Sixfold anisotropy and the wavevector of a chiral helix

1. The model

The wavevector that a Lifshitz invariant selects below the transition rests on an assumption: the free energy is unchanged by a uniform shift of the phase of the order parameter. We drop this assumption in a model of the chiral helix in Cr₁/₃NbS₂. The symmetry and all parameters of the model are assumed, so the results are the model's.

Take a crystal with point group 622 (D₆) and put x along the sixfold axis. The magnetisation, in units of its saturation value, lies in the yz plane and varies slowly with x. Write it as η = m_y + i m_z = |η| exp(iφ), and let a prime denote d/dx. Lattice translations leave a uniform η unchanged. A rotation by π/3 about x multiplies η by exp(iπ/3), a twofold rotation about y sends η to η* and x to −x, and time reversal sends η to −η. We use Landau theory, minimising the spatial average ⟨F⟩ of a free-energy density.

The two components of η span the representation Γ = E₁. In a product of one component with the derivative of another, the symmetric part is a total derivative. A bulk term of this kind therefore needs the identity representation in (Γ∧Γ) × V, where Γ∧Γ is the antisymmetric square and V is the polar-vector representation. The Lifshitz condition demands that the identity be absent. Here Γ∧Γ = A₂ and V = A₂ + E₁, so it occurs once and the condition fails. We take

F₀ = a|η|² + is(ηη*′ − η*η′) + κ|η′|² + b|η|⁴,   (1)

with constants s ≠ 0, κ > 0 and b > 0, and with a decreasing on cooling. The second term is the Lifshitz invariant.

2. Where the assumption enters

Predict: insert η = ρ exp(iqx) with real ρ. Which q goes unstable first?

The quadratic part of (1) becomes (a + 2sq + κq²)ρ². The bracket is least at q = q₀, and its least value passes through zero at a = a_c, where

q₀ = −s/κ,   a_c = s²/κ = κq₀².   (2)

Since a_c > 0, the helix appears before the uniform, commensurate state, whose threshold is a = 0. With t = a_c − a, completing the square gives

F₀ = κ|η′ − iq₀η|² − t|η|² + b|η|⁴.   (3)

The first term vanishes for η ∝ exp(iq₀x). For t > 0 the other two are least at |η|² = ρ₀² = t/(2b). The assumption enters here. Because these two terms ignore the phase, one plane wave minimises both parts of (3), and q = q₀ at every t > 0.

3. The first term that depends on the phase

Predict: what is the lowest power of η, without derivatives, that the crystal allows to depend on φ?

The sixfold rotation multiplies ηʲ(η*)ˡ by exp[iπ(j − l)/3], so j − l must be a multiple of 6. The twofold rotation then selects the combination η⁶ + η*⁶, which also respects time reversal. Our free energy becomes

F = F₀ + w(η⁶ + η*⁶) = F₀ + 2w|η|⁶ cos 6φ,   (4)

with constant w and no further terms. This polynomial is unbounded below at large |η|, so we follow the local minimum that turns into the helix as w → 0.

Predict: does w move the threshold? Can it shift q in first order?

Both answers are no. A sixth-power term does not enter the quadratic form about η = 0, so a_c stands. Multiplying η by exp(iπ/6) leaves F₀ and q unchanged but reverses the anisotropy term, so the equilibrium q is even in w. We must work to order w².

4. Distorting the helix

Let q be the mean rate of advance of the phase, put δ = q − q₀, and write

η = exp(iqx)(ρ + u + iv),   ρ² = (t − κδ²)/(2b).

This ρ minimises (3) for a plane wave of wavevector q. The real periodic functions u and v are of order w; u changes the modulus and v the phase. Substitution in (3) gives

F₀ = −bρ⁴ + b(2ρu + u² + v²)² + κ(u′² + v′²) + 2κδ[(ρ + u)v′ − vu′].

With θ = 6qx, the anisotropy term is, through order w²,

2wρ⁶ cos θ + 12wρ⁵(u cos θ − v sin θ).

Predict: which Fourier components of u and v are driven?

The terms linear in u and v select u = u₁ cos θ and v = v₁ sin θ. On averaging, cos θ and v′ drop out, while cos²θ and sin²θ give 1/2. Through order w²,

⟨F⟩ = −bρ⁴ + (G + M)u₁² + Gv₁² + 2Cu₁v₁ + 6wρ⁵(u₁ − v₁),   (5)

where G = 18κq², M = 2bρ² and C = 6κqδ. G is the gradient cost of the ripple, M the extra cost of changing the modulus, and C couples the two ripples.

For small δ the determinant D = G(G + M) − C² is positive. Setting the derivatives of (5) with respect to u₁ and v₁ to zero gives the minimum,

u₁ = −3wρ⁵(G + C)/D,   v₁ = 3wρ⁵(G + M + C)/D.

There ⟨F⟩ = −bρ⁴ + ΔF, with

ΔF = −9w²ρ¹⁰(2G + M + 2C)/D.   (6)

At δ = 0 we have G = 18a_c, M = t and C = 0. Define

ε = wρ₀⁴/a_c,   r = 18a_c/(18a_c + t).   (7)

Then v₁ = ερ₀/6 and u₁ = −rερ₀/6. Thus ε measures the distortion, and our premise of small w means |ε| ≪ 1. The number r, between 0 and 1, is the ratio of the modulus ripple to the phase ripple. To first order in ε,

η/ρ₀ = exp(iqx) + (ε/12)[(1 − r) exp(7iqx) − (1 + r) exp(−5iqx)].   (8)

The helix has acquired harmonics at 7q and −5q.

5. The shift of the wavevector

Predict: G grows as q². Will the helix lengthen or shorten to gain more from ΔF?

Differentiate both parts of ⟨F⟩ with respect to q. The first gives d(−bρ⁴)/dq = 2κρ²δ. Since δ will be of order w², the derivative of ΔF may be taken at δ = 0. To first order in C, equation (6) reads

ΔF = −9w²ρ¹⁰[1/G + 1/(G + M) + 2C/(G(G + M))].

At δ = 0, ρ and M are stationary, dG/dq = 2G/q₀ and dC/dq = G/(3q₀). The three terms give, in order,

dΔF/dq = κq₀ρ₀²ε²(1 + r² − r/3).

The two derivatives must cancel, so to order ε²

q = q₀[1 − (ε²/2)(1 − r/3 + r²)].   (9)

Because 1 − r/3 + r² = (r − 1/6)² + 35/36 is positive, the helix lengthens for either sign of w or s.

For t ≫ 18a_c the modulus is stiff, r → 0 and δ/q₀ → −ε²/2. Near the threshold r → 1 and δ/q₀ → −5ε²/6. Inserting ρ₀² = t/(2b) turns the latter into

δ/q₀ → −5w²t⁴/(96b⁴a_c²).

The correction vanishes as the fourth power of t, so q₀ = −s/κ remains the wavevector at onset.

A shallow minimum lies between the two limits when the scaled shift −δ/(q₀ε²) from (9) is plotted against t/a_c, the only quantity on which it depends. The curve falls from 5/6 near the threshold to 0.486 at t = 90a_c, where r = 1/6, and then approaches 1/2 from below. It varies by less than a factor of two, so the growth of the shift on cooling comes from ε².

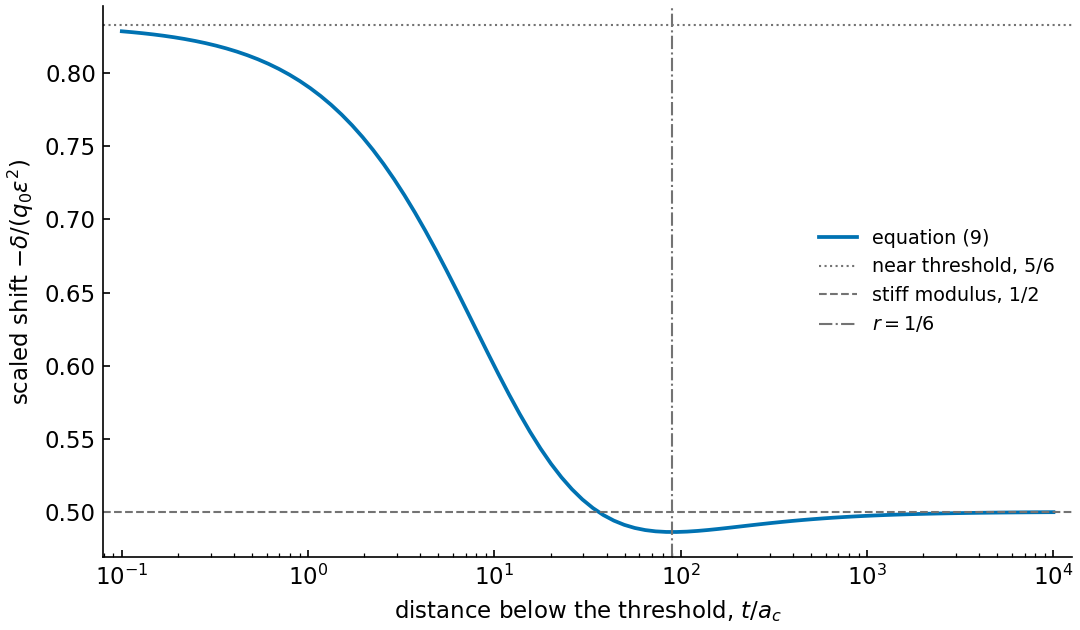

6. How large is the correction?

Assume κ = 5 meV/nm, s = −0.6 meV/nm², b = 30 meV/nm³ and w = 0.005 meV/nm³. Equation (2) gives q₀ = 0.120 nm⁻¹ and a_c = 0.0720 meV/nm³. The undistorted period is 2π/q₀ = 52.4 nm. We label each stage of cooling by ρ₀, with t = 2bρ₀², and apply (7) and (9).

ρ₀ | t/a_c | r | ε | δ/q₀
0.1 | 8.33 | 0.684 | 6.94 × 10⁻⁶ | −2.99 × 10⁻¹¹
0.3 | 75 | 0.194 | 5.62 × 10⁻⁴ | −1.54 × 10⁻⁷
0.6 | 300 | 0.0566 | 0.00900 | −3.99 × 10⁻⁵
0.9 | 675 | 0.0260 | 0.0456 | −0.00103

In every row ε is below 1/20. In the last row the wavevector falls by about a tenth of a percent, and the period grows by 0.0539 nm. By (8), the harmonic at −5q then has 0.00390 times the amplitude of the fundamental.

Predict: at ρ₀ = 0.9, what w would make (9) give a relative shift of magnitude 0.01?

The shift scales as w², and r does not depend on w. The anisotropy must therefore grow by a factor of 3.12, to w = 0.0156 meV/nm³, where ε = 0.142. The harmonics, being linear in w, grow by that same factor, while the threshold stays at a_c = s²/κ.